# Sidewall taper in a shallow trench: passivating film, mask retreat and the yield at grazing incidence

## Conventions and problem

A shallow isolation trench is etched into silicon by ions that travel vertically downward. The angle $\theta$ of a surface is measured from the horizontal: $\theta=0$ is the trench floor and $\theta=\pi/2$ is a vertical wall. The normal of a surface at angle $\theta$ is tilted by $\theta$ from the vertical, so $\theta$ is also the angle of incidence of the ions, measured from the surface normal.

All rates are lengths per time. Growth and removal rates of a tilted surface are measured along its normal. The trench is long, so the problem is two-dimensional. Ion reflection and redeposition are left out of the model, and all rates are uniform along a wall.

The number of atoms removed per ion depends on the angle of incidence. Its ratio to the value at normal incidence is $f(\theta)$, with $f(0)=1$. The model assumes one law for the sidewall film, the mask and silicon:

$$f(\theta)=\sec\theta\,\exp[-\sigma(\sec\theta-1)],\qquad 0<\sigma<1,$$

with an assumed $\sigma$ of 0.3. Differentiation with respect to $\sec\theta$ puts the maximum at $\sec\theta=1/\sigma$. Here that is an angle of 72.5°, where $f$ equals 1.66. Beyond it, $f$ falls towards zero at grazing incidence.

Two recipes are compared.

**Recipe A, passivated wall.** The mask edge stays fixed. A film of SiOx type deposits on the wall at $R_\text{dep}$ and is removed isotropically by neutral species at $R_\text{iso}$. Ions at normal incidence remove it at $R_v$. The net isotropic growth is $G=R_\text{dep}-R_\text{iso}$, with $0<G<R_v$. The wall is straight and its film has uniform thickness. The taper is taken to be the angle at which this film neither grows nor shrinks.

**Recipe B, retreating mask.** There is no film and no isotropic removal. The mask edge is a facet at a fixed angle $\theta_m$ whose foot rests on the silicon. Ions at normal incidence remove the mask at $R_m$ and silicon at $R_\text{Si}$, and the selectivity is $S=R_\text{Si}/R_m$. The mask lasts for the whole etch. The silicon wall is straight and moves sideways together with the foot of the mask.

The following values are assumed parameters of the model.

| Quantity | Value |
|---|---|
| $R_\text{dep}$ | 0.26 nm/s |
| $R_\text{iso}$ | 0.06 nm/s |
| $R_v$ | 4 nm/s |
| $R_\text{Si}$, floor rate in both recipes | 5 nm/s |
| $R_m$ | 1 nm/s |
| $\theta_m$ | 75° |

The trench is 300 nm deep. In recipe A the opening at the foot of the mask is 100 nm wide, measured between the film surfaces. The etch takes $t=d/R_\text{Si}$, which is 60.0 s. Wanted are the wall angles in both recipes and the floor width in recipe A.

## A wrong attempt

**This attempt is wrong. Its angles must not be used.**

*Recipe A.* A wall at angle $\theta$ presents a smaller area to the vertical ion beam. One unit of wall area intercepts the beam over a horizontal area $\cos\theta$. The attempt therefore writes

$$\text{ion removal on the wall}=R_v\cos\theta. \tag{1}$$

It sets this equal to the net isotropic growth:

$$\cos\theta_\text{wrong}=\frac{R_\text{dep}-R_\text{iso}}{R_v}=\frac{G}{R_v}. \tag{2}$$

With $G$ equal to 0.200 nm/s, the ratio is 0.0500 and the angle comes out as 87.13°. Both walls lean inward over the depth $d$, so the floor width is

$$w=W-2d\cot\theta. \tag{3}$$

The attempt obtains 70.0 nm.

*Recipe B.* The attempt lowers the mask facet vertically at $R_m$. Its foot then retreats at

$$u_\text{wrong}=R_m\cot\theta_m. \tag{4}$$

A point of the silicon at distance $x$ from the original foot is uncovered at time $x/u$. If it is then lowered at $R_\text{Si}$, its depth at time $t$ is $R_\text{Si}(t-x/u)$. The slope of this profile has the magnitude $R_\text{Si}/u$, which gives

$$\tan\theta_\text{wrong}=S\tan\theta_m. \tag{5}$$

The attempt reports a wall angle of 86.93° and a mask retreat of 16.1 nm on each side.

## The symptom

The answers (2) and (5) do not contain $\sigma$, although the problem states that the yield depends on angle. Putting the claimed angles back into the rate balance shows that this matters.

In recipe A the claimed wall should keep a constant film thickness $h$. With the stated yield law, the film changes at

$$\frac{dh}{dt}=G-R_v f(\theta_\text{wrong})\cos\theta_\text{wrong}
=G\,[1-f(\theta_\text{wrong})].$$

The second form follows because (2) makes $R_v\cos\theta_\text{wrong}$ equal to $G$. At the claimed angle $f$ is 0.0669, so the bracket is positive. A wall held at this angle for the duration of the etch would gain 11.2 nm of film. It is not stationary.

In recipe B the wall and the foot of the mask should move sideways at the same speed. A silicon wall at the claimed angle moves sideways at $R_\text{Si}f(\theta_\text{wrong})\cot\theta_\text{wrong}$, which is 0.0248 nm/s. The attempt's own mask speed is 0.268 nm/s. The wall falls behind the mask, so the two do not move together.

## The faulty line

The faulty line is (1). Ion removal on a tilted surface contains two factors:

- The **flux factor** $\cos\theta$ counts the ions that arrive per unit wall area.
- The **yield factor** $f(\theta)$ counts the removal per arriving ion, relative to normal incidence.

Line (1) keeps the first factor and drops the second. The correct line is

$$\text{ion removal on the wall}=R_v\,f(\theta)\cos\theta. \tag{6}$$

The same omission enters recipe B twice. A surface that recedes along its normal at $R f(\theta)\cos\theta$ is lowered vertically at that speed divided by $\cos\theta$, which is $R f(\theta)$. The attempt used $R$ both for the mask facet and for the silicon wall.

## Mended derivation: passivated wall

Setting (6) equal to the net isotropic growth gives the condition for a stationary film:

$$f(\theta)\cos\theta=\frac{G}{R_v}. \tag{7}$$

For an angle-independent yield, $f=1$, this reduces to (2). With the assumed yield law, the factor $\sec\theta$ in $f$ cancels the flux factor:

$$\exp[-\sigma(\sec\theta-1)]=\frac{G}{R_v}.$$

Taking the logarithm gives

$$\boxed{\sec\theta=1+\frac{1}{\sigma}\ln\frac{R_v}{G}} \tag{8}$$

The exponential falls steadily from 1 to 0 as $\theta$ rises from 0 to $\pi/2$. For $0<G<R_v$ there is therefore one stationary angle. A steeper wall receives less ion removal than isotropic growth and gains film. A shallower wall loses film.

The two limits follow from (8). As $G$ approaches $R_v$, the angle goes to zero: growth then balances ion removal on a horizontal surface. As $G$ approaches zero from above, the wall becomes vertical.

For the trench, (8) gives 84.78°. At this angle the yield factor is 0.549, so each ion removes less film than an ion at normal incidence. The wall must lean further into the beam to collect enough ions. Equation (3) now gives a floor width of 45.2 nm.

## Mended derivation: retreating mask

A plane surface at angle $\theta$ that recedes along its normal at speed $v$ moves sideways at $v/\sin\theta$. For the mask facet, $v=R_m f(\theta_m)\cos\theta_m$, so its foot retreats at

$$u=R_m f(\theta_m)\cot\theta_m. \tag{9}$$

For the silicon wall, $v=R_\text{Si}f(\theta)\cos\theta$. The wall moves with the foot of the mask when

$$R_\text{Si}f(\theta)\cot\theta=u.$$

Inserting (9) and solving for the tangent gives

$$\boxed{\tan\theta=S\,\frac{f(\theta)}{f(\theta_m)}\tan\theta_m} \tag{10}$$

For an angle-independent yield this reduces to (5). For $S=1$ it is satisfied by $\theta=\theta_m$: with equal rates and equal yield laws, the mask facet continues into the silicon at the same slope.

Equation (10) has the unknown angle on both sides. Dividing by $f(\theta)$ and inserting the yield law gives

$$\sin\theta\,\exp[\sigma(\sec\theta-1)]=\frac{S\tan\theta_m}{f(\theta_m)}. \tag{11}$$

Both factors on the left increase with $\theta$, and their product runs from zero to infinity. There is therefore one solution between 0 and $\pi/2$, which can be found by bisection.

The mask facet has a yield factor of 1.64. This is larger than 1, so the foot retreats faster than the attempt claimed, by the same factor. The retreat during the etch is 26.3 nm on each side.

The solution of (11) is 83.71°. The silicon wall has a yield factor of 0.796, which is smaller than 1. Both corrections reduce the tangent in (10): the mask uncovers silicon faster, and the steep silicon wall is lowered more slowly.

## Size of the error

For the assumed trench, the two calculations compare as follows.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Recipe A, wall angle | 87.13° | 84.78° |
| Recipe A, floor width | 70.0 nm | 45.2 nm |
| Recipe B, wall angle | 86.93° | 83.71° |
| Recipe B, mask retreat per side | 16.1 nm | 26.3 nm |

In recipe A the wrong angle is too steep by 2.4°. Over the trench depth, this overstates the floor width by 24.8 nm. In recipe B the wrong angle is too steep by 3.2°.

### The sign of the error can change

Comparing (2) with (7) for the same rates gives

$$\cos\theta_\text{wrong}=f(\theta)\cos\theta,$$

where $\theta$ is the mended angle. If $f(\theta)<1$, the wrong wall is too steep. If $f(\theta)>1$, it is too shallow.

The change of sign lies at $f(\theta)=1$ with $\theta>0$. There $\sec\theta=x_0$, where $x_0>1$ solves

$$\ln x_0=\sigma(x_0-1).$$

At this point (7) gives $G/R_v=1/x_0$, which is 0.127 for the assumed $\sigma$. The trench has a smaller ratio and therefore lies on the side where the attempt is too steep. Other ratios give the following angles.

| $G/R_v$ | Wrong angle from (2) | Mended angle from (8) | $f$ at the mended angle |
|---|---|---|---|
| 0.02 | 88.85° | 85.92° | 0.281 |
| 0.1 | 84.26° | 83.38° | 0.868 |
| 0.2 | 78.46° | 80.96° | 1.27 |

A single test at one ratio therefore does not provide a fixed angle correction for other ratios.

$G/R_v$ is varied in the plot, which shows the wall angles from (2) and (8) with $\sigma$ held at 0.3. The curves cross at a ratio of 0.127: the wrong wall is too steep to the left of the crossing, where the trench lies, and too shallow to the right.

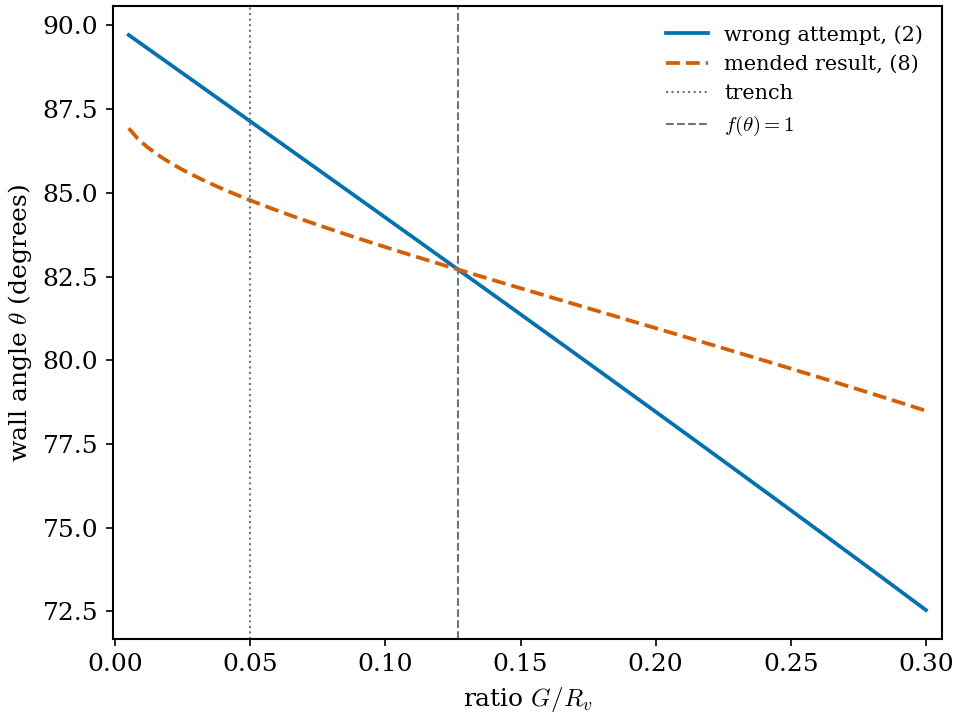

## Consequences for adjusting the recipe

### Reaching a target angle

Suppose that the angle claimed by the attempt, 87.13°, is the target for recipe A. Equation (7) gives the net growth that makes it stationary:

$$G_\text{target}=R_v f(\theta_\text{target})\cos\theta_\text{target}.$$

The result is 0.0134 nm/s instead of 0.200 nm/s. With $R_\text{iso}$ unchanged, the deposition rate must be reduced from 0.26 nm/s to 0.0734 nm/s.

Halving $G$ shows why so large a reduction is needed. In (2), halving $G$ halves $\cos\theta$. In (8), it adds the fixed amount $(\ln 2)/\sigma$ to $\sec\theta$. For the trench, halving $G$ raises the mended angle to 85.69°, whereas the attempt would predict 88.57°.

### Response to a small drift

Differentiating (8) at fixed $R_v$ and $\sigma$ gives

$$\sec\theta\tan\theta\,d\theta=-\frac{1}{\sigma}\,\frac{dG}{G},$$

and hence

$$d\theta=-\frac{\cos^2\theta}{\sigma\sin\theta}\,\frac{dG}{G}. \tag{12}$$

The wrong relation (2) would give

$$d\theta_\text{wrong}=-\cot\theta_\text{wrong}\,\frac{dG}{G}.$$

Take an assumed upward drift of 0.01 nm/s in $R_\text{dep}$, with $R_\text{iso}$ unchanged. Then $dG=dR_\text{dep}$. To first order in the drift, (12) lowers the wall angle by 0.079°, while the wrong relation predicts a drop of 0.14°. For this trench, the attempt overstates both the wall angle and its response to the drift.

## Working procedure

1. Measure every angle from the same reference. With $\theta$ measured from the horizontal and vertical ions, $\theta$ is the angle of incidence.
2. Write the ion removal as normal-incidence rate × yield factor × flux factor.
3. For a fixed mask edge and a passivated wall, solve (7).
4. For a retreating mask and a bare wall, find the mask speed from (9) and the wall angle from (10).
5. Put the angle back into the rate balance. The film thickness must stay constant in recipe A, and the wall and mask speeds must agree in recipe B.